# Dawson-function thickness law for random nuclei

## Statement

Point nuclei lie at random on a flat substrate that does not itself react. They form a Poisson set of mean number $N$ per unit area, and all of them are present at cycle $0$. Each grows into a half ball of radius $R=gn$ after $n$ cycles, where $g$ is the radial advance per cycle. Half balls that meet merge without extra growth or loss. The film is thus the set of points above the substrate whose distance to the nearest nucleus is at most $R$.

Let $h$ be the mean thickness, defined as film volume per unit substrate area. With

$$\ell=\frac{1}{\sqrt{\pi N}},\qquad x=\frac{R}{\ell}=R\sqrt{\pi N},\qquad D(x)=e^{-x^2}\int_0^x e^{t^2}\,dt ,$$

where $D$ is the Dawson function, the thickness is

$$\boxed{\,h=R-\frac{D(x)}{\sqrt{\pi N}}=\ell\,[x-D(x)]\,}$$

With $n$ treated as a continuous variable, the growth per cycle is

$$\boxed{\,\frac{dh}{dn}=2g\,x\,D(x)\,}$$

It has a single maximum, at $x_m=$ 1.502, with the value 1.285 $g$. Neither number depends on $g$ or $N$.

## A model film on graphene

Take a model Al$_2$O$_3$ film on graphene with 10¹⁰ defects per cm$^2$. It is assumed that each defect carries one nucleus, that the defects form a Poisson set, and that the graphene between them does not react. The radial advance is an assumed $g=$ 0.1 nm per cycle. The numbers below belong to this model.

The length scale is $\ell=$ 56.4 nm. The covered fraction of the substrate is $1-e^{-x^2}$, the probability that at least one nucleus lies within $R$ of a chosen substrate point.

| Cycles $n$ | $x$ | Covered fraction | $h$ (nm) | $dh/dn$ (nm) |
|---|---|---|---|---|
| 250 | 0.443 | 0.178 | 3.03 | 0.0345 |
| 500 | 0.886 | 0.544 | 19.5 | 0.0958 |
| 1000 | 1.77 | 0.957 | 80.0 | 0.125 |
| 2000 | 3.54 | 1.00 | 192 | 0.105 |

The growth per cycle peaks at $n=x_m\ell/g=$ 847 cycles, where it equals 0.128 nm. The mean thickness is then 60.6 nm, and a fraction 0.105 of the substrate is still bare.

How does the defect density change the course of the growth per cycle? The plot shows $dh/dn$ against $n$ for the model film and for films with four times and one quarter of its defect density, all at $g=$ 0.1 nm per cycle. A higher density brings the peak to earlier cycles but leaves its height unchanged, and beyond the peak each curve falls back towards $g$ from above.

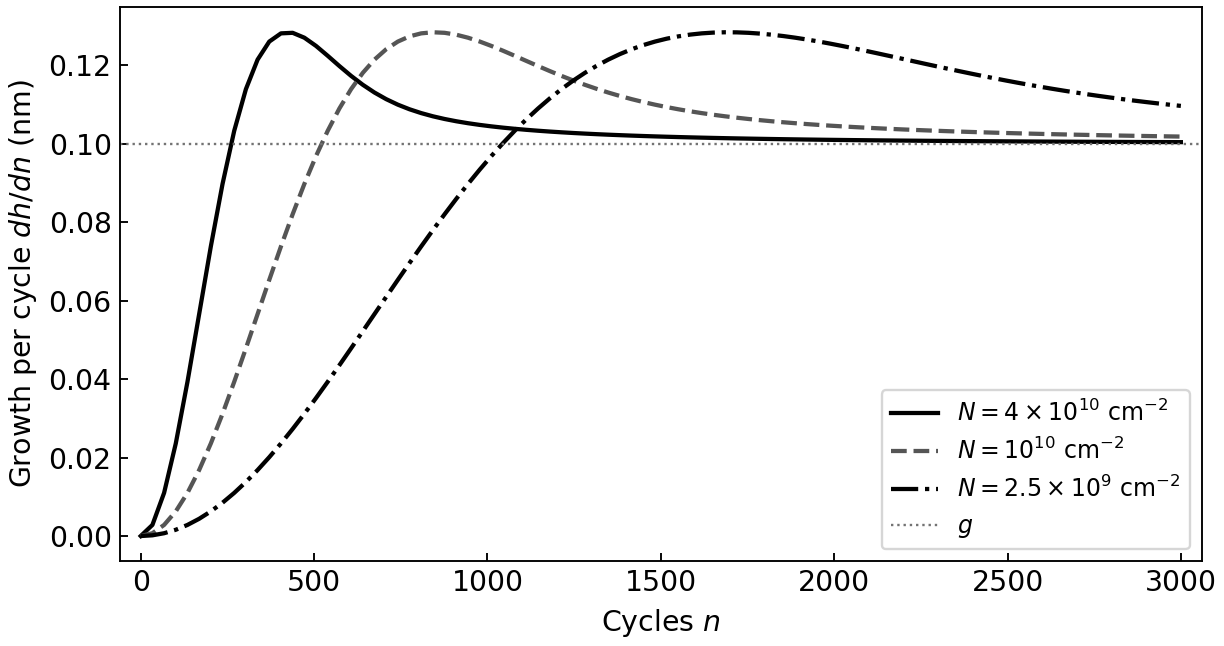

## The Dawson function and the maximum

Differentiating the product that defines $D$ gives

$$D'(x)=-2x\,e^{-x^2}\int_0^x e^{t^2}dt+e^{-x^2}e^{x^2}=1-2xD(x),\qquad D(0)=0. \tag{1}$$

Write $f(x)=2xD(x)$ for the growth per cycle in units of $g$. By (1),

$$\tfrac12 f'(x)=D+xD'=x-(2x^2-1)D. \tag{2}$$

For $0<x\le 1/\sqrt2$ the factor $2x^2-1$ is not positive, while $x$ and $D$ are positive. Hence $f'>0$ there.

For $x>1/\sqrt2$, define

$$\psi(x)=e^{x^2}\left[D(x)-\frac{x}{2x^2-1}\right]
=\int_0^x e^{t^2}dt-\frac{x\,e^{x^2}}{2x^2-1}.$$

Equation (2) then reads $\tfrac12f'=-(2x^2-1)\,e^{-x^2}\psi$, so $f'$ and $\psi$ have opposite signs. The derivative of $\psi$ is

$$\psi'(x)=e^{x^2}\left[1-\frac{2x^2}{2x^2-1}+\frac{2x^2+1}{(2x^2-1)^2}\right]
=\frac{2e^{x^2}}{(2x^2-1)^2}>0 .$$

As $x$ falls to $1/\sqrt2$, $\psi\to-\infty$. As $x\to\infty$, $\psi'\to\infty$ and so $\psi\to\infty$. Therefore $\psi$ has one zero $x_m$. The function $f$ rises up to $x_m$ and falls beyond it, which makes $x_m$ its single maximum. At this point

$$D(x_m)=\frac{x_m}{2x_m^2-1},\qquad f(x_m)=\frac{2x_m^2}{2x_m^2-1}. \tag{3}$$

The numerical root of the first equation is $x_m=$ 1.502, and the second then gives $f(x_m)=$ 1.285. The second expression also shows that the maximum exceeds $1$.

## First derivation: the height above a random point

This route finds the distribution of film height at one instant and averages it.

**Step 1: height over one point.** Choose a substrate point $P$ independently of the nuclei. A nucleus at lateral distance $r<R$ from $P$ fills the vertical line above $P$ up to the height $\sqrt{R^2-r^2}$. A nucleus at $r\ge R$ adds no height there. Since $\sqrt{R^2-r^2}$ falls as $r$ grows, the nearest nucleus sets the film height $H$ at $P$.

**Step 2: probability of exceeding a level.** For $0\le z<R$, the height exceeds $z$ if and only if some nucleus satisfies

$$\sqrt{R^2-r^2}>z\quad\Longleftrightarrow\quad r<\sqrt{R^2-z^2}.$$

The disc of this radius has area $\pi(R^2-z^2)$. For a Poisson set, the probability that a region of area $A$ contains no nucleus is $e^{-NA}$. Hence

$$\Pr(H>z)=1-e^{-\pi N(R^2-z^2)},\qquad 0\le z<R, \tag{4}$$

and $\Pr(H>z)=0$ for $z\ge R$.

**Step 3: the mean.** The Poisson set has the same statistics at every place, so the mean of $H$ equals the mean film volume per unit area. The mean of a non-negative random variable is the integral of its probability of exceeding $z$:

$$h=\int_0^R\left[1-e^{-\pi N(R^2-z^2)}\right]dz
=R-e^{-\pi NR^2}\int_0^R e^{\pi Nz^2}dz .$$

Substitute $t=z\sqrt{\pi N}$, so that $dz=\ell\,dt$ and the upper limit becomes $x$:

$$h=R-\ell\,e^{-x^2}\int_0^x e^{t^2}dt=R-\frac{D(x)}{\sqrt{\pi N}} .$$

**Step 4: the growth per cycle.** Since $R=gn$, $dx/dn=g/\ell$. With (1),

$$\frac{dh}{dn}=\ell\,[1-D'(x)]\,\frac{g}{\ell}=2g\,x\,D(x).$$

The preceding section supplies its maximum. This completes the first derivation.

## Second derivation: the exposed surface

This route finds the growth rate first, from the area of film surface that is open to the gas. The thickness follows by integration.

**Step 1: volume from area.** Let $d$ be the distance from a point above the substrate to the nearest nucleus. The film at radius $R$ is the set $d\le R$, and its free surface is the set $d=R$. The distance function has a gradient of magnitude $1$ except on a set of zero volume. The coarea formula therefore gives the film volume as the integral of the free area over the radius. Per unit substrate area, and averaged over the nuclei,

$$h(R)=\int_0^R s(\rho)\,d\rho, \tag{5}$$

where $s(\rho)$ is the mean free area of the film per unit substrate area at radius $\rho$. Bare substrate is not counted in $s$.

**Step 2: which surface elements are free.** Take one nucleus and a point $Q$ on its half sphere of radius $R$, at polar angle $\theta$ from the substrate normal. The point has height $R\cos\theta$, and its foot on the substrate lies at distance $R\sin\theta$ from the nucleus. Another nucleus, at lateral distance $r'$ from this foot, buries $Q$ if

$$r'^2+R^2\cos^2\theta<R^2\quad\Longleftrightarrow\quad r'<R\sin\theta .$$

So $Q$ is free when a disc of radius $R\sin\theta$ around its foot holds none of the other nuclei. By the Slivnyak–Mecke theorem, the other nuclei seen from a nucleus of a Poisson set again form a Poisson set of density $N$. The probability that $Q$ is free is therefore $e^{-\pi NR^2\sin^2\theta}=e^{-x^2\sin^2\theta}$.

**Step 3: the free area.** The ring between $\theta$ and $\theta+d\theta$ has area $2\pi R^2\sin\theta\,d\theta$, and there are $N$ nuclei per unit area on average. Hence

$$s(R)=N\int_0^{\pi/2}2\pi R^2\sin\theta\;e^{-x^2\sin^2\theta}\,d\theta
=2x^2\int_0^{\pi/2}\sin\theta\;e^{-x^2\sin^2\theta}\,d\theta .$$

With $u=\cos\theta$ and then $t=xu$,

$$s(R)=2x^2e^{-x^2}\int_0^1e^{x^2u^2}du
=2x\,e^{-x^2}\int_0^xe^{t^2}dt=2x\,D(x). \tag{6}$$

**Step 4: growth per cycle and thickness.** The function in (6) is continuous, so (5) can be differentiated: $dh/dR=s(R)$. With $dR/dn=g$,

$$\frac{dh}{dn}=g\,s(R)=2g\,x\,D(x).$$

The growth per cycle is the radial advance times the free area per unit substrate area, and its maximum is the one found in (3). For the thickness, insert (6) into (5), put $\rho=\ell y$, and use (1) in the form $2yD(y)=1-D'(y)$:

$$h=\ell\int_0^x2y\,D(y)\,dy=\ell\int_0^x[1-D'(y)]\,dy=\ell\,[x-D(x)] .$$

This completes the second derivation.

## What each route assumes

Both routes use the premises of the statement: a flat inert substrate, point nuclei all present at cycle $0$, one common radius, half-ball islands that merge as a union, and Poisson positions. The relation $R=gn$ enters when radius is converted into cycle number. For another differentiable law $R(n)$, the thickness formula keeps its form, and the growth per cycle becomes $2xD(x)\,dR/dn$.

**The first route** assumes the shape of the film at one instant. It needs no balance of deposited volume and no earlier state of the film. Its statistical input is the probability $E(\rho)$ that a disc of radius $\rho$ around an independently chosen point is empty. For another pattern with the same statistics at every place, steps 1 to 3 give

$$h=\int_0^R\left[1-E\!\left(\sqrt{R^2-z^2}\right)\right]dz .$$

The Poisson premise enters through $E(\rho)=e^{-\pi N\rho^2}$.

**The second route** assumes the same shape and writes the volume of the set $d\le R$ as the integral of the areas of the surfaces $d=\rho$ over $0<\rho<R$. This is a geometric identity for that set, so the thickness again needs no earlier state of the film. The statistical input of this route is the surroundings of a nucleus, not of an independently chosen point. It needs the probability that a disc with one nucleus on its rim is otherwise empty. The Poisson premise enters through the Slivnyak–Mecke theorem, which makes this probability $e^{-\pi N\rho^2}$ as well.

## Consequences

**Separate islands.** Starting from $D=x+\dots$, equation (1) gives $D=x-\tfrac23x^3+\dots$ for small $x$. Therefore

$$h\simeq\tfrac23\ell x^3=N\cdot\tfrac23\pi R^3,\qquad \frac{dh}{dn}\simeq2\pi N g R^2 .$$

The first expression is the volume of $N$ separate half balls per unit area. The thickness begins as the cube of the cycle number, and the growth per cycle as its square.

**Thick film.** L'Hôpital's rule gives

$$\lim_{x\to\infty}xD(x)=\lim_{x\to\infty}\frac{\int_0^xe^{t^2}dt}{e^{x^2}/x}
=\lim_{x\to\infty}\frac{1}{2-1/x^2}=\frac12 .$$

The growth per cycle thus tends to $g$. Because $f$ falls beyond $x_m$ towards the limit $1$, it approaches $g$ from above.

**The lag and its recovery.** A film that grew by $g$ per cycle from the start would have thickness $R$. The random film lags behind it by $R-h=\ell D(x)$. This lag is largest where $D'=0$, which by (1) is where $2xD=1$ and the growth per cycle equals $g$. Since $f$ rises from $0$ to a maximum above $1$ and then stays above $1$, this happens once, at $x_c=$ 0.924. In the model film the largest lag is 30.5 nm, at 521 cycles. Afterwards the film grows by more than $g$ per cycle, and the lag tends to zero as $\ell/(2x)=1/(2\pi NR)$.

**An apparent delay.** The tangent to the thickness curve at its steepest point meets $h=0$ at

$$n_0=\frac{\ell}{g}\left[x_m-\frac{x_m-D(x_m)}{2x_mD(x_m)}\right].$$

For the model film $n_0=$ 376 cycles, although every nucleus is present at cycle $0$. In this model the intercept comes from the geometry of the islands and not from late nucleation.

**Closure to a chosen tolerance.** The bare fraction is $e^{-x^2}$, which is positive at every finite $x$. It falls to a chosen value $\varepsilon$ at

$$R_\varepsilon=\ell\sqrt{\ln(1/\varepsilon)} .$$

For $\varepsilon=$ 0.001 the model film needs 1480 cycles and has a mean thickness of 136 nm. At fixed $g$ and $\varepsilon$, both numbers scale as $N^{-1/2}$, so four times the nucleus density halves them.

**Whole cycles.** The thickness added in one whole cycle is the integral of $dh/dn$ over that cycle. It therefore cannot exceed $f(x_m)\,g$.

**Density from a growth curve.** Let the peak growth per cycle be $G_p$, found at cycle $n_p$. Under the premises above,

$$g=\frac{G_p}{f(x_m)},\qquad N=\frac{1}{\pi}\left(\frac{x_m}{g\,n_p}\right)^2 .$$

For made-up readings $G_p=$ 0.135 nm and $n_p=$ 600 cycles, these give $g=$ 0.105 nm and $N=$ 1.81 × 10¹⁰ cm$^{-2}$.